Healing of ripples before atomic-diffusion bonding: a wrong attempt and its repair

Two copper films are held in ultra-high vacuum at T = 400 K for a time t_c = 100 s and are then brought into contact to bond. We seek λ_e, the longest wavelength of roughness whose amplitude surface diffusion reduces by a factor e before contact. The first attempt below is wrong: it uses the bulk diffusivity where the surface diffusivity belongs. Its faulty equations are labelled W, and the quantities drawn from them carry a prime.

The model

A film occupies −H < z < h(x,t), where h is the height of the surface above its mean plane and H = 50 nm is the mean thickness. It lies on a rigid substrate that takes up no atoms. The premises are as follows. Slopes are small, and |h| is small compared with H. Wavelengths are long compared with the atomic spacing, so that h is a continuous field. The surface energy γ does not depend on orientation, and the film has no stress and no grain boundaries. The surface stays clean, and no atoms arrive from the vacuum or evaporate into it. The surface is in local equilibrium, and fluxes are linear in the gradient of the chemical potential.

We represent copper by a face-centred cubic model metal with an assumed lattice constant a = 0.36 nm and an assumed surface energy γ = 1.5 J/m². The volume per atom is Ω = a³/4, and the nearest-neighbour distance is ℓ = a/√2 = 0.255 nm. The surface layer is given the density of a close-packed plane, n_s = 4/(√3 a²) = 17.8 atoms per nm². Its thickness is then d = Ωn_s = a/√3 = 0.208 nm.

Let an atom make uncorrelated jumps to each neighbouring site at a mean rate w = ν exp(−E/kT), where k is Boltzmann's constant. The mean is taken over all atoms of the region concerned, so E includes both the energy to form the defect that permits a jump and the barrier to the jump itself. We assume E_b = 2.0 eV in the bulk and E_s = 0.8 eV in the surface layer. For both we take the attempt frequency ν = kθ_D/(2πħ) = 7.15 × 10¹² s⁻¹, where θ_D = 343 K is the Debye temperature of copper (compiled value, Wikipedia). All numerical results below belong to this model.

A random walk has the diffusivity D = (w/2) Σ(δx)², where the sum runs over the jumps open to an atom and δx is the projection of a jump on the x axis. In the bulk, with x along a cube axis, eight of the twelve jumps have δx = ±a/2 and four have δx = 0, so the sum is 2a². In the surface layer, with x along an atomic row, two of the six jumps have δx = ±ℓ and four have δx = ±ℓ/2, so the sum is 3ℓ² = 3a²/2. By symmetry neither sum depends on the direction chosen. Hence

D_b = a²ν exp(−E_b/kT),   D_s = (3/4) a²ν exp(−E_s/kT).   (1)

The wrong attempt

A convex surface raises the chemical potential μ of its atoms above the value μ₀ of a flat one, and a concave surface lowers it. For small slopes,

μ − μ₀ = −γΩ ∂²h/∂x².   (2)

Atoms therefore drift from crests to troughs. The attempt argues that, since metal atoms are moving on their own metal, the coefficient to use is the self-diffusivity of that metal, D_b = 5.86 × 10⁻³² m²/s. It writes the number of atoms that cross unit length of a line on the surface in unit time as

J′ = −(D_b n_s/kT) ∂μ/∂x.   (W1, wrong)

For any such flux J, conservation of atoms requires

∂h/∂t = −Ω ∂J/∂x.   (3)

Combining (2), (W1) and (3) gives ∂h/∂t = −B′ ∂⁴h/∂x⁴, with

B′ = D_b γΩ²n_s/(kT) = 3.86 × 10⁻⁵⁰ m⁴/s.   (W2, wrong)

A ripple of wavenumber q = 2π/λ then decays as exp(−B′q⁴t). Setting the exponent to −1 at contact gives

λ_e′ = 2π(B′t_c)^(1/4) = 0.00881 nm.   (W3, wrong)

On this account a ripple of wavelength 50 nm would need 1.04 × 10¹⁷ s to fall by a factor e. The attempt concludes, wrongly, that the films meet with the roughness they had at the start.

The symptom

Dimensions give no warning, because D_b and D_s have the same unit. The first warning is the size of the answer: λ_e′ is smaller than the distance between neighbouring atoms by a factor of 28.9. A continuum calculation has returned a length at which its own premise fails. Taken alone, this could mean that no ripple heals, so a second check is needed.

The decisive symptom is that E_s appears nowhere in (W3). If E_s is raised without limit, the atoms of the surface layer stop jumping, and a wavelength healed by surface diffusion must go to zero. Yet λ_e′ does not change. Its temperature dependence shows which barrier it contains instead. With a, γ and ν held fixed, λ_e′ is proportional to [exp(−E_b/kT)/kT]^(1/4), so that

−d ln λ_e′/d(1/kT) = (E_b − kT)/4 = 0.491 eV.

A process said to take place on the surface is being governed by the activation energy of the interior.

The faulty line

The fault lies in (W1). A flux is the density of the carriers multiplied by their drift velocity, and both factors must describe the same atoms. In (W1) the density n_s counts the atoms of the surface layer, while the mobility D_b/kT is that of atoms inside the crystal. Equations (2) and (3) contain no diffusivity and are unaffected. Equations (W2) and (W3) inherit the fault.

Nor is the attempt a correct treatment of bulk diffusion, as a calculation of that process shows. Inside the film the density of atoms is 1/Ω, and the flux per unit area is j = −[D_b/(ΩkT)]∇μ. Let the surface be the sole source and sink of vacancies, and let the flux be quasi-steady, so that ∇²μ = 0. For h = A cos qx, the solution that matches (2) at z = 0 and carries no flux through z = −H is

μ − μ₀ = γΩq²A cos qx · cosh[q(z + H)]/cosh(qH).

The surface advances at the rate ∂h/∂t = Ωj_z, evaluated at z = 0. This gives dA/dt = −r_b A, with

r_b = (D_b γΩ/kT) q³ tanh(qH).   (4)

Since Ωn_s = d, the decay rate of the attempt can be written

B′q⁴ = (D_b γΩ/kT) q³ · qd.   (5)

This is what (4) becomes for H = d and qd ≪ 1. The attempt has thus described a film one atomic layer thick whose atoms are as slow as those of the bulk. For the film of thickness H and a wavelength of 50 nm, the bulk rate (4) is 38.3 times the rate (5).

The mended derivation

We first establish (2). Per unit length along the ridges, the surface free energy is G = γ∫√[1 + (∂h/∂x)²] dx. For small slopes this is a constant plus (γ/2)∫(∂h/∂x)² dx. Change the profile by δh and integrate by parts over one period:

δG = −γ∫(∂²h/∂x²) δh dx.

The change adds δh dx/Ω atoms to the strip dx, so that also δG = ∫(μ − μ₀)(δh/Ω) dx. The two expressions agree for arbitrary δh when (2) holds. On a crest ∂²h/∂x² is negative and μ exceeds μ₀.

An atom of the surface layer feels the force −∂μ/∂x. By the Einstein relation its mobility is D_s/kT, where D_s is the diffusivity in that same layer. Multiplying the drift velocity by n_s gives the line that replaces (W1):

J = −(D_s n_s/kT) ∂μ/∂x.   (6)

With (2) this reads J = (D_s n_s γΩ/kT) ∂³h/∂x³, and (3) becomes

∂h/∂t = −B ∂⁴h/∂x⁴,   B = D_s γΩ²n_s/(kT).   (7)

The equation is linear, so each Fourier component evolves separately. Four derivatives of cos qx return q⁴ cos qx, and the amplitude obeys

A(t) = A(0) exp(−t/τ),   τ = 1/(Bq⁴) = (λ/2π)⁴/B.   (8)

The decay time grows with wavelength. The ripples reduced by at least a factor e before contact are those with τ ≤ t_c, that is, those with λ ≤ λ_e, where

λ_e = 2π(Bt_c)^(1/4).   (9)

For the model, D_s = 5.78 × 10⁻¹⁷ m²/s and B = 3.81 × 10⁻³⁵ m⁴/s, which give

λ_e = 49.4 nm.

This is 194 nearest-neighbour distances, in keeping with the continuum premise. The result goes to zero as E_s grows without limit, and its temperature dependence is set by (E_s − kT)/4 = 0.191 eV. Both symptoms have gone.

By (8) and (9), the fraction of the amplitude left at contact is exp[−(λ_e/λ)⁴]. A ripple of wavelength λ_e/2 keeps the fraction 1.13 × 10⁻⁷, and one of wavelength 2λ_e keeps 0.939. Doubling λ_e takes a wait 16 times as long.

It remains to justify leaving the bulk path out of (7). The two paths are driven by the same potential (2) and act in parallel, so their decay rates add. From (4) and (7), and because tanh(qH) ≤ qH,

r_b/(Bq⁴) = (D_b/D_s) tanh(qH)/(qd) ≤ (D_b/D_s)(H/d) = 2.44 × 10⁻¹³.   (10)

At every wavelength the bulk path raises the decay rate by no more than this fraction.

The size of the error

The coefficients B and B′ differ in the diffusivity alone. By (1), the attempt underestimates every decay rate, and overestimates every decay time, by the factor

B/B′ = D_s/D_b = (3/4) exp[(E_b − E_s)/kT] = 9.87 × 10¹⁴.

The healed wavelength is too short by the fourth root of this:

λ_e/λ_e′ = (3/4)^(1/4) exp[(E_b − E_s)/(4kT)] = 5610.   (11)

The factor (11) does not depend on γ, a, ν or the waiting time. It does depend on the assumed activation energies: raising E_s by 0.1 eV would divide both λ_e and the factor (11) by 2.07.

The table compares the decay times at 400 K, with τ′ = 1/(B′q⁴). Its last column is the fraction of the amplitude left after 100 s according to (8).

λ (nm) | τ′ (s), wrong | τ (s), mended | fraction left, mended
30 | 1.35 × 10¹⁶ | 13.6 | 6.57 × 10⁻⁴
50 | 1.04 × 10¹⁷ | 105 | 0.387
100 | 1.66 × 10¹⁸ | 1680 | 0.942
200 | 2.66 × 10¹⁹ | 2.70 × 10⁴ | 0.996

The error also shifts the temperature one would choose for the wait. To heal a wavelength of 49.4 nm in the same time, the attempt would call for a temperature T′ that satisfies D_b(T′)/T′ = D_s(T)/T. With the other parameters fixed, the solution is T′ = 1030 K, whereas the mended result achieves this healing at 400 K.

How does the healed wavelength depend on the temperature of the wait in the two accounts? The plot shows λ_e from (9) and the wrong λ_e′ from (W3) against temperature, for t_c = 100 s and with the other parameters fixed. The wrong curve rises more steeply on the logarithmic scale, because it contains E_b in place of E_s, but it lies below the nearest-neighbour distance ℓ at 400 K and reaches 49.4 nm only at T′ = 1030 K.

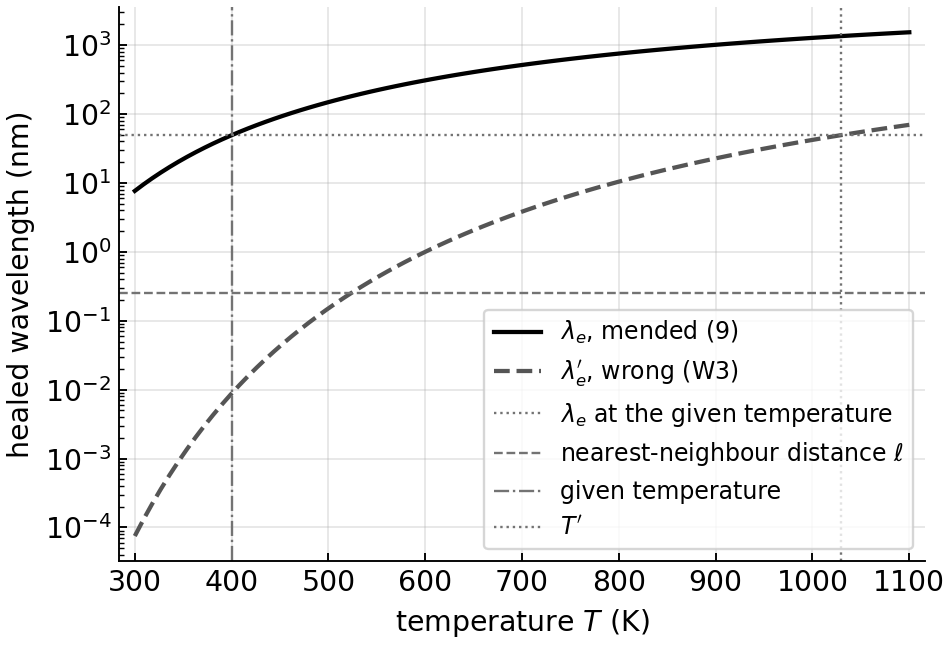

Finally, consider the roughness that the two films present to each other. Assume an initial root-mean-square height σ₀ = 0.5 nm, with the variance spread evenly in ln λ between the assumed limits λ₁ = 20 nm and λ₂ = 200 nm. Write Λ = ln(λ₂/λ₁), and let q₁ and q₂ be the corresponding wavenumbers. The initial root-mean-square slope is σ₀√[(q₁² − q₂²)/(2Λ)] = 0.0728, consistent with the premise of small slopes. The variance of each component decays as exp(−2Bq⁴t), so at contact

σ² = (σ₀²/Λ) ∫ exp(−2Bq⁴t_c) dq/q,

with the integral taken from q₂ to q₁. Substitute u = 2Bq⁴t_c = 2(λ_e/λ)⁴, for which dq/q = du/(4u). Then

σ² = σ₀² [E₁(u₂) − E₁(u₁)]/(4Λ),   (12)

where u₁ and u₂ are the values of u at λ₁ and λ₂, and the exponential integral E₁(u) is the integral of exp(−v)/v over v from u to infinity.

In the attempt no component decays faster than the one at q₁, so σ would fall by a fraction no larger than B′q₁⁴t_c = 3.76 × 10⁻¹⁴. By the mended result (12), the roughness of the model film falls from 0.5 nm to 0.343 nm before contact, a reduction of 31 percent.